\section*{Compressibility consistency of a simple metal at order $w(G)^2$}

\subsection*{Statement}

A cubic Bravais crystal of ions with valence $Z$ has ion density $\nu=1/\Omega$ and electron density $n=Z\nu$. The electrons interact through the Hartree field. A local potential $w(r)$ acts between an ion and an electron, with
\begin{equation}
w(k)=\int w(r)e^{-i\mathbf k\cdot\mathbf r}d^3r,\qquad U(\mathbf r)=\sum_{\mathbf k}U_{\mathbf k}e^{i\mathbf k\cdot\mathbf r},\qquad v_k=\frac{e^2}{\varepsilon_0k^2}.
\end{equation}
For $k\to0$ the ratio $w(k)/v_k$ tends to $-Z$. The static response $\chi_0(k;\mu)$ of independent electrons gives the density change per unit total potential energy, so it is negative. A prime on $\chi_0$ and $D$ means $\partial/\partial\mu$, and
\begin{equation}
D=\frac{\partial n}{\partial\mu},\qquad \epsilon=1-v_k\chi_0,\qquad \chi=\frac{\chi_0}{\epsilon},\qquad F(k;n)=\chi(k;n)\,w(k)^2 .
\end{equation}
The part of the free energy per volume that is quadratic in the $w(G)$ is
\begin{equation}
g(\nu,n)=\tfrac12\nu^2\sum_{\mathbf G\neq0}F(G;n),\qquad G\propto\nu^{1/3}. \label{g}
\end{equation}
All moduli below are contributions of this order. Static compression carries $n=Z\nu$ along. With the energy per ion $E=g/\nu$,
\begin{equation}
B_{\rm st}=\Omega\frac{d^2E}{d\Omega^2}=\nu^2\frac{d^2}{d\nu^2}\,g(\nu,Z\nu). \label{static}
\end{equation}
The long-wave modulus is defined from the acoustic tensor $\mathcal A$, for which a frozen wave $\mathbf u=\mathbf A\cos\mathbf q\cdot\mathbf R$ costs the energy $\tfrac14\mathbf A\cdot\mathcal A\mathbf A$ per volume:
\begin{equation}
\mathcal A_{xx}=C_{11}q_x^2+C_{44}(q_y^2+q_z^2),\quad \mathcal A_{xy}=(C_{12}+C_{44})q_xq_y,\quad B=\tfrac13(C_{11}+2C_{12}). \label{acoustic}
\end{equation}

\textbf{Result.} The second-order dynamical matrix, with $\chi(k;n)$ taken at the mean density, gives $B_2$. The third-order terms with one slow leg $q\to0$ give $B_3$, and the fourth-order terms with two slow legs give $B_4$:
\begin{align}
B_2&=\nu^2\frac{\partial^2g}{\partial\nu^2},\nonumber\\
B_3&=2\nu n\frac{\partial^2g}{\partial\nu\,\partial n}=2n\nu^2\sum_{\mathbf G\ne0}\Bigl(1+\frac G6\frac{\partial}{\partial G}\Bigr)\frac{\partial F}{\partial n},\nonumber\\
B_4&=n^2\frac{\partial^2g}{\partial n^2}=\tfrac12n^2\nu^2\sum_{\mathbf G\ne0}\frac{\partial^2F}{\partial n^2}. \label{result}
\end{align}
By the chain rule applied to (\ref{static}),
\begin{equation}
B_{\rm st}=B_2+B_3+B_4 .
\end{equation}
The density derivatives at fixed $G$ reduce to derivatives of $\chi_0(G;\mu)$:
\begin{equation}
\frac{\partial\chi}{\partial n}=\frac{\chi_0'}{D\epsilon^2},\qquad
\frac{\partial^2\chi}{\partial n^2}=\frac1{D^2}\left[\frac{\chi_0''}{\epsilon^2}+\frac{2v_G\chi_0'^2}{\epsilon^3}-\frac{D'}{D}\frac{\chi_0'}{\epsilon^2}\right]. \label{chain}
\end{equation}
The higher-order terms add $(B_3+B_4)q_\alpha q_\beta$ to $\mathcal A_{\alpha\beta}$. They shift $C_{11}$ and $C_{12}$ by the same amount, $B_3+B_4$, and leave $C_{44}$ unchanged.

\subsection*{A model of aluminium}

The model is an fcc crystal with assumed valence 3, assumed cubic lattice parameter 4.05 \AA\ and an empty-core potential of assumed core radius $R_c=0.59$ \AA:
\begin{equation}
w(k)=-\frac{Ze^2}{\varepsilon_0k^2}\cos kR_c .
\end{equation}
At zero temperature, with $x=G/2k_F$ and $k_F^3=3\pi^2n$,
\begin{equation}
\chi_0=-\frac{mk_F}{\pi^2\hbar^2}\left[\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|\right].
\end{equation}
The table gives the contributions of the four shortest stars of $\mathbf G$ in GPa. Equation (\ref{result}) holds star by star, since each star has cubic symmetry.

\begin{center}
\begin{tabular}{lrrrrr}
Star & $G/2k_F$ & $B_2$ & $B_3$ & $B_4$ & $B_{\rm st}$\\ \hline
$\{111\}$ & 0.768 & $-92.57$ & $-2.02$ & $0.02$ & $-94.57$\\
$\{200\}$ & 0.887 & $-43.32$ & $-34.59$ & $4.52$ & $-73.39$\\
$\{220\}$ & 1.25 & $18.06$ & $-21.50$ & $-2.61$ & $-6.05$\\
$\{311\}$ & 1.47 & $23.69$ & $-2.78$ & $-1.40$ & $19.51$\\ \hline
Sum & & $-94.13$ & $-60.88$ & $0.53$ & $-154.49$
\end{tabular}
\end{center}

The first two stars lie inside $2k_F$ and the other two outside, so none of them meets the singularity of $\chi_0$ at $G=2k_F$.

The plot below shows the contribution of a single vector $\mathbf G$ inside $2k_F$ as its length varies, with $Z=3$, $a=4.05$ \AA\ and $R_c=0.59$ \AA\ held fixed. At the zero of $w(G)$, which lies at $G/2k_F=0.761$ just below the star $\{111\}$, $B_3$ and $B_4$ vanish while $B_2$ does not. At $\{200\}$, farther from this zero, $B_3$ is comparable with $B_2$.

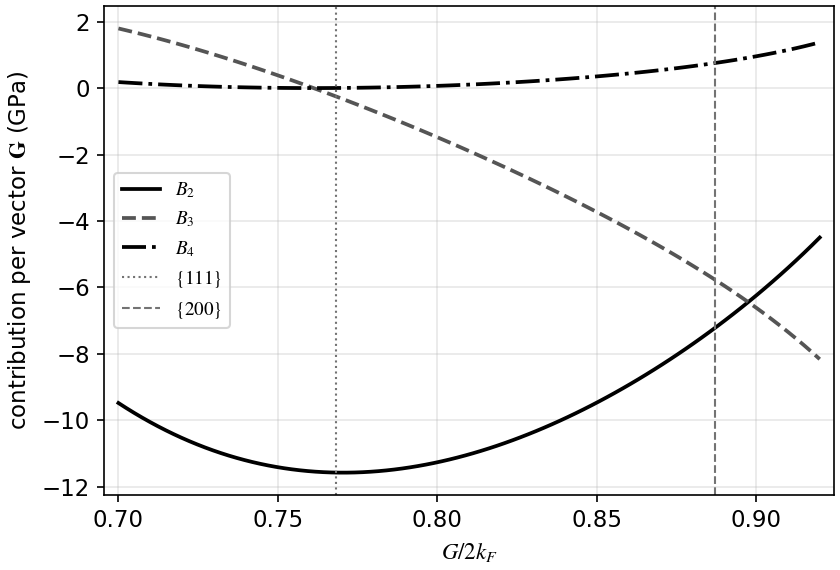

\subsection*{First derivation: vertices with slow legs}

\textbf{Energy functional.} Let $\Gamma[U;\mu]$ be the grand potential of independent electrons in the total potential $U$, and let $W$ be the potential of the ions. The Hartree free energy per volume is the stationary value, with respect to $U$ and $\mu$, of
\begin{equation}
\mathcal F=\frac{\Gamma[U;\mu]}{V}+\mu n-\frac12\sum_{\mathbf k\ne0}\frac{|U_{\mathbf k}-W_{\mathbf k}|^2}{v_k}. \label{functional}
\end{equation}
Since $\delta\Gamma/\delta U$ is the electron density, stationarity in $U$ gives $U_{\mathbf k}=W_{\mathbf k}+v_kn_{\mathbf k}$. Stationarity in $\mu$ fixes the electron number. The ion--ion energy and the uniform part of $w$ contain no $w(G)^2$ and are left aside.

\textbf{Slow legs.} At temperature $T>0$ the term of order $M$ in $\Gamma$ is
\begin{equation}
\Gamma_M=\frac1M\sum_{1\ldots M}f[\varepsilon_1,\ldots,\varepsilon_M]\,U_{12}U_{23}\cdots U_{M1},
\end{equation}
where the sum runs over one-electron states and $f[\ldots]$ is the divided difference of the Fermi function. The Fermi function is smooth, so its divided differences are smooth even at coinciding energies. The static vertices are therefore smooth in their wave vectors, and a slow leg may be replaced by a uniform potential $c$. For that potential
\begin{equation}
\Gamma[U+c;\mu]=\Gamma[U;\mu-c].
\end{equation}
The quadratic kernel $\chi_0(G;\mu)$ thus becomes $\chi_0-c\chi_0'+\tfrac12c^2\chi_0''$. The third-order vertex with one slow leg tends to $-\chi_0'$, and the fourth-order vertex with two slow legs tends to $\chi_0''$.

The next order in $q$ is needed for the third-order vertex. Write its short legs as $\mathbf K+\mathbf q/2$ and $-\mathbf K+\mathbf q/2$, and its slow leg as $-\mathbf q$. Changing the sign of $\mathbf q$ at fixed $\mathbf K$ amounts to inverting all legs and exchanging the short ones. The vertex is thus even in $\mathbf q$ and equals $-\chi_0'(K)+O(q^2)$.

\textbf{The frozen wave.} To the required order in $\mathbf A$, the ionic potential has the components
\begin{align}
W_{\mathbf G}&=\nu w(G)\bigl[1-\tfrac14(\mathbf G\cdot\mathbf A)^2\bigr],\nonumber\\
W_{\mathbf G\pm\mathbf q}&=-\tfrac i2\,\nu\,(\mathbf G\pm\mathbf q)\cdot\mathbf A\;w(|\mathbf G\pm\mathbf q|). \label{W}
\end{align}
At zeroth order in $w(G)$ the slow total potential $\varphi$ obeys $n_{\mathbf q}=-D\varphi_{\mathbf q}$ and $\varphi_{\mathbf q}=W_{\mathbf q}+v_qn_{\mathbf q}$. For $q\to0$ this gives $n_{\mathbf q}=-W_{\mathbf q}/v_q$, hence
\begin{equation}
n_{\pm\mathbf q}=\mp\tfrac i2\,n\,\mathbf q\cdot\mathbf A,\qquad \langle\delta n^2\rangle=\tfrac12n^2(\mathbf q\cdot\mathbf A)^2=D^2\langle\varphi^2\rangle. \label{slow}
\end{equation}
Constant electron number requires $D\,\delta\mu+\tfrac12D'\langle\varphi^2\rangle=0$. Since (\ref{functional}) is stationary, changes of $\varphi$ and $\mu$ of order $w(G)^2$ alter the energy at order $w(G)^4$. The energy of order $w(G)^2$ is therefore the quadratic energy of the short components in the presence of this $\varphi$ and $\delta\mu$.

\textbf{Second order.} With $\varphi=0$ and $\delta\mu=0$ the energy is $\tfrac12\sum\chi|W|^2$. Its part quadratic in $\mathbf A$ is
\begin{equation}
\frac{\nu^2}4\sum_{\mathbf G\ne0}\bigl\{[(\mathbf G+\mathbf q)\cdot\mathbf A]^2F(|\mathbf G+\mathbf q|)-(\mathbf G\cdot\mathbf A)^2F(G)\bigr\}.
\end{equation}
Expansion to $q^2$ and comparison with (\ref{acoustic}) give
\begin{align}
C_{11}&=\tfrac12\nu^2\sum\partial_x^2(G_x^2F),\qquad C_{44}=\tfrac12\nu^2\sum\partial_x^2(G_y^2F),\nonumber\\
C_{12}+C_{44}&=\nu^2\sum\partial_x\partial_y(G_xG_yF).
\end{align}
The derivatives act on components of $\mathbf G$. Let $X$, $Y$ and $S$ be the averages of $G_x^2F_{xx}$, $G_xG_yF_{xy}$ and $G_y^2F_{xx}$ over a star. Then $3X+6Y=G^2F_{GG}$ and $3X+6S=G^2F_{GG}+2GF_G$, so that $\tfrac12X+2Y-S=\tfrac16G^2F_{GG}-\tfrac13GF_G$. The average of $G_xF_x$ is $\tfrac13GF_G$. Therefore
\begin{equation}
B_2=\nu^2\sum_{\mathbf G\ne0}\left[F+\frac59GF_G+\frac1{18}G^2F_{GG}\right]=\nu^2\frac{\partial^2g}{\partial\nu^2},
\end{equation}
where the last step differentiates (\ref{g}) with $\nu\,\partial G/\partial\nu=G/3$.

\textbf{Third order.} A slow leg changes the independent kernel by $\delta K$. The change of the screened response to first and second order in $\delta K$ is
\begin{equation}
\delta\chi=\epsilon^{-1}\delta K\epsilon^{-1}+\epsilon^{-1}\delta K\,v\,\epsilon^{-1}\delta K\epsilon^{-1}. \label{dyson}
\end{equation}
The first term with $\delta K=-\chi_0'\varphi_{-\mathbf q}=\chi_0'n_{-\mathbf q}/D$ couples $W_{\mathbf G}$ to $W_{\mathbf G+\mathbf q}$. The factors $w/\epsilon$ at $\mathbf G$ and $\mathbf G+\mathbf q$ form a product that is even in $\mathbf q$ about the midpoint. With (\ref{W}) and (\ref{slow}), and an equal contribution from $-\mathbf q$, the energy is
\begin{equation}
\frac{\nu^2n}{2}(\mathbf q\cdot\mathbf A)\sum_{\mathbf G\ne0}(\mathbf G+\mathbf q)\cdot\mathbf A\;\frac{\partial F}{\partial n}\Bigl(\bigl|\mathbf G+\tfrac12\mathbf q\bigr|\Bigr).
\end{equation}
The term without a further factor $q$ cancels between $\mathbf G$ and $-\mathbf G$. Cubic averaging of the next term leaves
\begin{equation}
\frac{\nu^2n}{2}(\mathbf q\cdot\mathbf A)^2\sum_{\mathbf G\ne0}\Bigl(1+\frac G6\frac{\partial}{\partial G}\Bigr)\frac{\partial F}{\partial n}=\tfrac14B_3(\mathbf q\cdot\mathbf A)^2 .
\end{equation}

\textbf{Fourth order.} Here both short legs are $W_{\mathbf G}$ at $\mathbf A=0$. The kernel changes on the diagonal by $\tfrac12\chi_0''\langle\varphi^2\rangle+\chi_0'\delta\mu$. The second term of (\ref{dyson}) joins two third-order vertices by a Coulomb line. Together,
\begin{equation}
\delta\chi=\frac{\langle\varphi^2\rangle}{2}\left[\frac{\chi_0''}{\epsilon^2}+\frac{2v_G\chi_0'^2}{\epsilon^3}-\frac{D'}D\frac{\chi_0'}{\epsilon^2}\right]=\frac{\langle\delta n^2\rangle}2\frac{\partial^2\chi}{\partial n^2}
\end{equation}
by (\ref{chain}). The energy is
\begin{equation}
\tfrac12\nu^2\sum_{\mathbf G\ne0}w(G)^2\delta\chi=\tfrac18n^2\nu^2(\mathbf q\cdot\mathbf A)^2\sum_{\mathbf G\ne0}\frac{\partial^2F}{\partial n^2}=\tfrac14B_4(\mathbf q\cdot\mathbf A)^2 .
\end{equation}
Each slow leg carries one factor $\mathbf A$, so terms with more than two slow legs do not enter. This proves the result.

\subsection*{Second derivation: locally homogeneous deformation}

\textbf{Local energy.} This route uses no vertices. Let the deformation gradient be $J_{ij}=\delta_{ij}+h_{ij}$ with $h_{ij}=\partial u_i/\partial R_j$. A homogeneous crystal has the energy per ion
\begin{equation}
E(h,n)=\frac1{2\Omega\det J}\sum_{\mathbf G\ne0}F\bigl(|J^{-T}\mathbf G|;n\bigr), \label{local}
\end{equation}
where $\Omega$ and $\mathbf G$ belong to the undeformed crystal. In a sufficiently long wave each region is such a crystal. Neutrality sets its electron density to $n/\det J$. For the wave,
\begin{equation}
h_{ij}=-A_iq_j\sin\mathbf q\cdot\mathbf R,\qquad \det J=1+t,\qquad t=\operatorname{tr}h,
\end{equation}
because $h$ has rank one. The energy per undeformed volume is $\nu\langle E(h,n/(1+t))\rangle$.

\textbf{Density terms.} Cubic symmetry gives $\partial E/\partial h_{ij}=\delta_{ij}\Omega\,\partial E/\partial\Omega$ at $h=0$ and fixed $n$. The local density is $n(1-t+t^2)$ to second order, and $\langle t\rangle=0$. Subtracting the energy at constant $n$ leaves
\begin{equation}
\nu\langle t^2\rangle\left[n\frac{\partial E}{\partial n}-n\Omega\frac{\partial^2E}{\partial\Omega\,\partial n}+\frac{n^2}2\frac{\partial^2E}{\partial n^2}\right].
\end{equation}
With $E=g/\nu$ and $\Omega\,\partial/\partial\Omega=-\nu\,\partial/\partial\nu$ this is
\begin{equation}
\tfrac12\langle t^2\rangle\left[2\nu n\frac{\partial^2g}{\partial\nu\,\partial n}+n^2\frac{\partial^2g}{\partial n^2}\right],\qquad \langle t^2\rangle=\tfrac12(\mathbf q\cdot\mathbf A)^2 .
\end{equation}
Comparison with (\ref{acoustic}) shows that the density terms add $(B_3+B_4)q_\alpha q_\beta$ to the acoustic tensor.

\textbf{Terms at constant density.} The second-order energy of any ionic arrangement at constant $n$ is a sum over ion pairs with the kernel $\chi(k;n)$. Its local limit is (\ref{local}) at constant $n$. By cubic symmetry the quadratic part per volume is
\begin{align}
Q={}&\tfrac12\Bigl[\alpha\sum_ih_{ii}^2+2\beta\sum_{i<j}h_{ii}h_{jj}\nonumber\\
&+\gamma\sum_{i\ne j}h_{ij}^2+2\delta\sum_{i<j}h_{ij}h_{ji}\Bigr].
\end{align}
For the wave this means $C_{11}=\alpha$, $C_{44}=\gamma$ and $C_{12}+C_{44}=\beta+\delta$. Let $p=-\partial E/\partial\Omega$ at constant $n$; the linear energy per volume is $-p\operatorname{tr}h$.

A rotation by a small angle $\theta$ about $z$ has $h_{xy}=-h_{yx}=-\theta$ and $h_{xx}=h_{yy}=-\theta^2/2$. It costs no energy, so $p\theta^2+(\gamma-\delta)\theta^2=0$ and $\delta=\gamma+p$. A dilatation $h_{ij}=\eta\delta_{ij}$ changes the relative volume by $3\eta+3\eta^2$ to second order. With $b=\Omega\,\partial^2E/\partial\Omega^2$ at constant $n$, its energy gives
\begin{equation}
\tfrac32(\alpha+2\beta)=\tfrac92b-3p,\qquad b=\tfrac13(\alpha+2\beta+2p).
\end{equation}
The wave combination has the same value:
\begin{equation}
B_2=\tfrac13\bigl[\alpha+2(\beta+\delta)-2\gamma\bigr]=\tfrac13(\alpha+2\beta+2p)=b=\nu^2\frac{\partial^2g}{\partial\nu^2}.
\end{equation}
The long-wave modulus is therefore $B_2+B_3+B_4$, which equals $B_{\rm st}$ by (\ref{static}).

\subsection*{What each route assumes}

Both routes assume a cubic Bravais crystal, a local potential $w$, Hartree electrons, static ionic displacements that the electrons follow, and terms up to order $w(G)^2$.

The first route also assumes that the limit $q\to0$ is taken at $T>0$, where the vertices are smooth. The zero-temperature expressions follow by $T\to0$ afterwards, provided that no $G$ equals $2k_F$. The route identifies $B_3$ and $B_4$ separately with the third and fourth orders.

The second route assumes that the energy of a long wave is the sum of the energies of neutral, locally homogeneous regions up to order $q^2$. It needs no expansion in slow legs, and it yields the sum $B_3+B_4$ as the part of the acoustic tensor that is absent at constant electron density.